Office hours: is the onset subcritical? Four unknowns from a N₂ gap with a GaAs cathode

STUDENT: I have readings from a plane N₂ gap with a semi-insulating GaAs cathode. The source voltage rises with current, so the transition from Townsend to glow discharge is supercritical. Done?

LECTURER: Not yet. Read me the data, which were made for this exercise and rounded as measurements are.

STUDENT: The gap is L = 1 ± 0.01 mm. The source voltage at onset, where the current tends to zero, is:

p₁ = 2000 Pa: V₁ = 337 V
p₂ = 10000 Pa: V₂ = 819 V

Each has a standard uncertainty of 1 V. At p₂ I then raised the current density and read the rise of the source voltage above onset:

j₁ = 0.1 mA/cm²: ΔU₁ = 11.69 V
2j₁: ΔU₂ = 22.75 V

Each rise is uncertain by 0.01 V.

LECTURER: How can a rise be known so much better than the onset voltage?

STUDENT: The 1 V is an unknown offset, shared by all readings at one pressure. It cancels in a difference.

LECTURER: Good. We take all the stated errors as independent, and pressures and current densities as error-free. Now the model. The discharge is one-dimensional and steady, with drift but no diffusion or recombination. Gas temperature is fixed. Electrons ionize at the rate α(E) = A p exp(−Bp/E) per unit length. Each ion reaching the cathode releases γ electrons, with γ constant. Ions have a constant mobility μ at a given pressure, and they alone supply the space charge. The cathode is an ohmic layer of area resistance r. We assume γ = 0.02 and infer A, B, r and μ.

STUDENT: And what decides between sub- and supercritical?

LECTURER: The gap voltage V, not the source voltage U = V + r j. If V falls below its breakdown value as current grows from zero, the transition is subcritical. If V rises, it is supercritical. Your rising U contains r j, so it does not settle the matter.

STUDENT: Then start with breakdown. What condition fixes V?

LECTURER: Let x run from cathode to anode, and let E be the field magnitude. The electron current density obeys dj_e/dx = α j_e. At the anode j_e = j. At the cathode j_e = γ(j − j_e), so j_e = jγ/(1 + γ). Hence, at any current,

∫α(E) dx = Λ, with Λ = ln(1 + 1/γ).

At onset the field is uniform, E₀ = V/L. Define η = BpL/V. The condition becomes Λ = A p L exp(−η), or

η = ln(A p L/Λ).

STUDENT: One voltage, two unknowns.

LECTURER: Which is why you have two pressures. Subtracting the two conditions removes A/Λ:

η₂ − η₁ = ln(p₂/p₁) = ℓ.

With yᵢ = pᵢ/Vᵢ we also have ηᵢ = BL yᵢ. Therefore

BL = ℓ/(y₂ − y₁).

This gives η₁ = 1.52, η₂ = 3.13 and B = 256 V/(m Pa). With the assumed γ, A = Λ exp(η₁)/(p₁L) = 9.01 per m and Pa.

STUDENT: None of that contains space charge. And space charge merely moves field from the anode side to the cathode side. Why should the voltage change at all?

LECTURER: Because α is curved. Write E = E₀ + E₁ + E₂, where E₁ is proportional to j and E₂ to j². Expand the condition ∫α dx = Λ. In first order α′∫E₁ dx = 0, and α′ > 0, so E₁ has zero mean, as you say. In second order

α′∫E₂ dx + (α″/2)∫E₁² dx = 0.

The voltage change is ∫E₂ dx, so

δV = −[α″/(2α′)] ∫E₁² dx.

STUDENT: The integral is positive. So the sign comes from α″?

LECTURER: Yes. Differentiating α gives

α″/α′ = (Bp − 2E₀)/E₀² = (η − 2)/E₀.

The gap voltage falls if η > 2, which means E₀/p < B/2. By the breakdown condition this is the same as

A p L > e² Λ.

Your η₂ is above 2 and your η₁ is below 2. At p₂ the transition is subcritical, at p₁ supercritical. The border lies at

p* = p₁ exp(2 − η₁) = 3225 Pa.

STUDENT: That verdict rests on onset voltages alone. Do the current readings agree?

LECTURER: Let us see. Since δV is proportional to j², write it as −Cj². Then

ΔU = r j − Cj².

Two currents in the ratio 1 to 2 separate the terms:

2ΔU₁ − ΔU₂ = 2Cj₁²
4ΔU₁ − ΔU₂ = 2r j₁.

The first combination is 0.630 V. It is positive, so C > 0 and the gap voltage falls. The second gives r = 1.20 × 10⁵ V cm²/A.

STUDENT: But my source voltage was still rising at 2j₁.

LECTURER: It was. Its slope there is r − 4Cj₁ = 1.07 × 10⁵ V cm²/A, which is positive. The cathode layer hides the falling gap voltage.

The separation ΔU = r j − Cj² is plotted here against the current density at p₂ = 10000 Pa, with r and C fixed at the values from your two readings. The source voltage climbs just below the line r j of the cathode layer, while the gap voltage bends down from onset. At 2j₁ the gap has lost 1.26 V, although the source voltage has risen by 22.75 V.

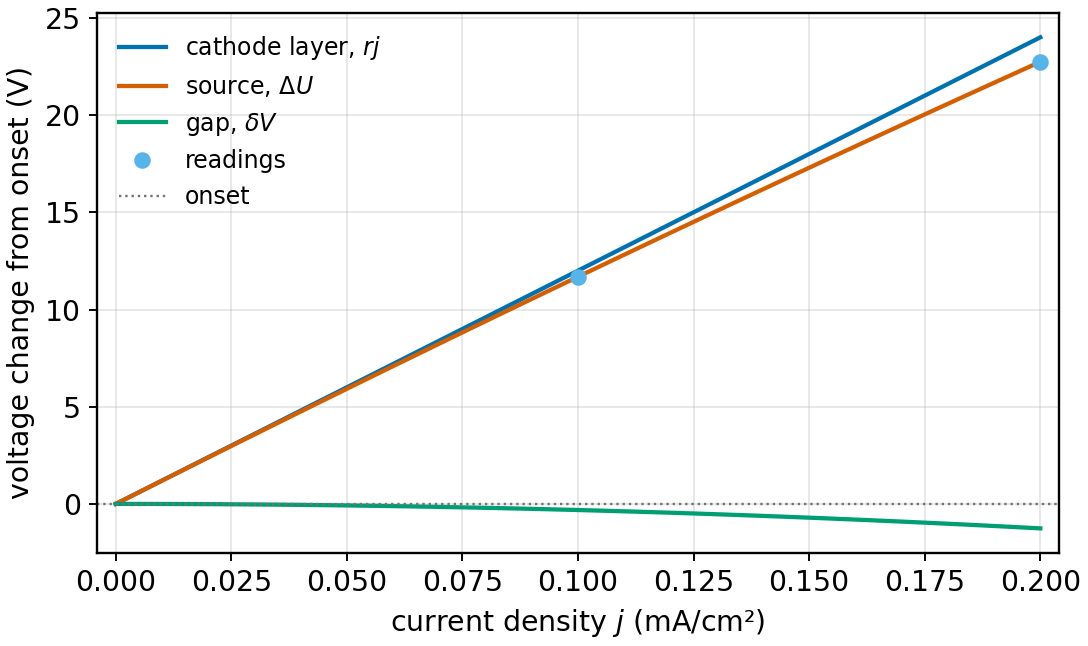

STUDENT: So C is a number. What does it tell me about the ions?

LECTURER: For that we need E₁. Let u = 1 − x/L be the scaled distance from the anode. In lowest order the electron current density is j exp(−Λu), and the ions carry the rest. Since the field points towards the cathode, Poisson's equation reads

dE₁/dx = −j(1 − exp(−Λu))/(ε₀μE₀).

Integrate and impose zero mean:

E₁ = E₀ q φ(u), q = jL³/(ε₀μV²),
φ = u − 1/2 + [exp(−Λu) − (1 − ε)/Λ]/Λ,

where ε = exp(−Λ) = γ/(1 + γ). The mean square K = ∫φ² du, taken from 0 to 1, is

K = 1/12 − (1 − ε)/Λ² + 2[1 − (1 + Λ)ε]/Λ³ + (1 − ε²)/(2Λ³) − (1 − ε)²/Λ⁴.

For our γ, K = 0.0538. Inserting this into δV gives

δV = −V(η − 2)K q²/2,

and therefore

C = (η − 2)K L⁶/(2ε₀²μ²V³).

STUDENT: Solve for μ?

LECTURER: Yes, with the values at p₂:

μ = (L³/ε₀) √[(η₂ − 2)K/(2CV₂³)] = 15.0 cm²/(V s).

STUDENT: You expanded in a small field change. Is it small?

LECTURER: At 2j₁ the first-order change at the cathode is qφ(1), or 9.9 percent of E₀. Dropping the third and higher orders in j is a premise of the inference.

STUDENT: Now the part I distrust. Everything hangs on a difference of two ratios y. Surely the errors explode.

LECTURER: Let us derive how they carry through. Differentiate η₂ = ℓy₂/(y₂ − y₁), using d ln yᵢ = −d ln Vᵢ:

dη₂ = G(d ln V₂ − d ln V₁), G = η₁η₂/ℓ = 2.96.

Since η₂ − η₁ = ℓ is fixed, dη₁ is the same. Independent errors add in quadrature, so

σ(η) = G √[(σ_V/V₁)² + (σ_V/V₂)²] = 0.0095.

Your η₂ exceeds 2 by 1.13, so the verdict at p₂ survives. At p₁, η₁ falls short of 2 by 0.478, and that verdict survives too.

STUDENT: And the border pressure?

LECTURER: From ln p* = 2 + ln p₁ − η₁, the relative error of p* equals σ(η). So p* = 3225 ± 31 Pa. The gap length does not enter.

STUDENT: It enters B, though.

LECTURER: It does. From B = ℓ/[L(y₂ − y₁)],

d ln B = (η₂ d ln V₂ − η₁ d ln V₁)/ℓ − d ln L.

In quadrature that is 1.1 percent. For A, with γ held fixed, d ln A = dη₁ − d ln L, which gives 1.4 percent.

STUDENT: And the two rises?

LECTURER: The combination 2ΔU₁ − ΔU₂ has the error √(2² + 1) σ_U, where σ_U is the error of one rise. Relative to its value this is 3.5 percent, and C inherits it. The combination 4ΔU₁ − ΔU₂ has the error √(4² + 1) σ_U, so r is uncertain by 210 V cm²/A.

STUDENT: The mobility takes all of these at once. Do I just add them?

LECTURER: No, because V₂ enters twice, through η₂ and through V₂³. Take the logarithm of μ first and then differentiate. With k = G/[2(η₂ − 2)] = 1.31,

d ln μ = (k − 3/2) d ln V₂ − k d ln V₁ + 3 d ln L − (1/2) d ln C.

The two effects of V₂ partly cancel. The four contributions, in percent of μ, are:

V₂: 0.023
V₁: 0.39
L: 3.0
C: 1.8

STUDENT: So the gap length is the worst offender. I would have blamed the tiny bend in the voltage.

LECTURER: The bend comes second. The cube of L makes the difference. In quadrature the total is 3.5 percent.

STUDENT: One more objection. You assumed γ. Why not fit it?

LECTURER: Look at where it enters. The onset voltages contain A and γ as the ratio A/Λ. The bend contains μ and γ as the ratio K/μ². A change of γ can be compensated by changes of A and μ, with every reading unchanged. These data cannot fix γ.

STUDENT: Then how far does my ignorance reach?

LECTURER: Repeat the inference with two other assumed values:

γ = 0.01: A = 10.6 per m and Pa, μ = 15.7 cm²/(V s)
γ = 0.04: A = 7.46 per m and Pa, μ = 14.1 cm²/(V s)

B, r and p* do not move, because γ has dropped out of their formulas.

STUDENT: Then my report reads as follows, with γ = 0.02 assumed for A and μ:

B = 256 ± 2.7 V/(m Pa)
A = 9.01 ± 0.12 per m and Pa
r = 1.20 × 10⁵ V cm²/A, with the error found above
μ = 15.0 ± 0.53 cm²/(V s) at p₂

The transition is subcritical above p* and supercritical below it.

LECTURER: For this gap length and a γ that is the same at all pressures, yes. The source voltage rose throughout your readings at p₂, and the transition there is subcritical all the same.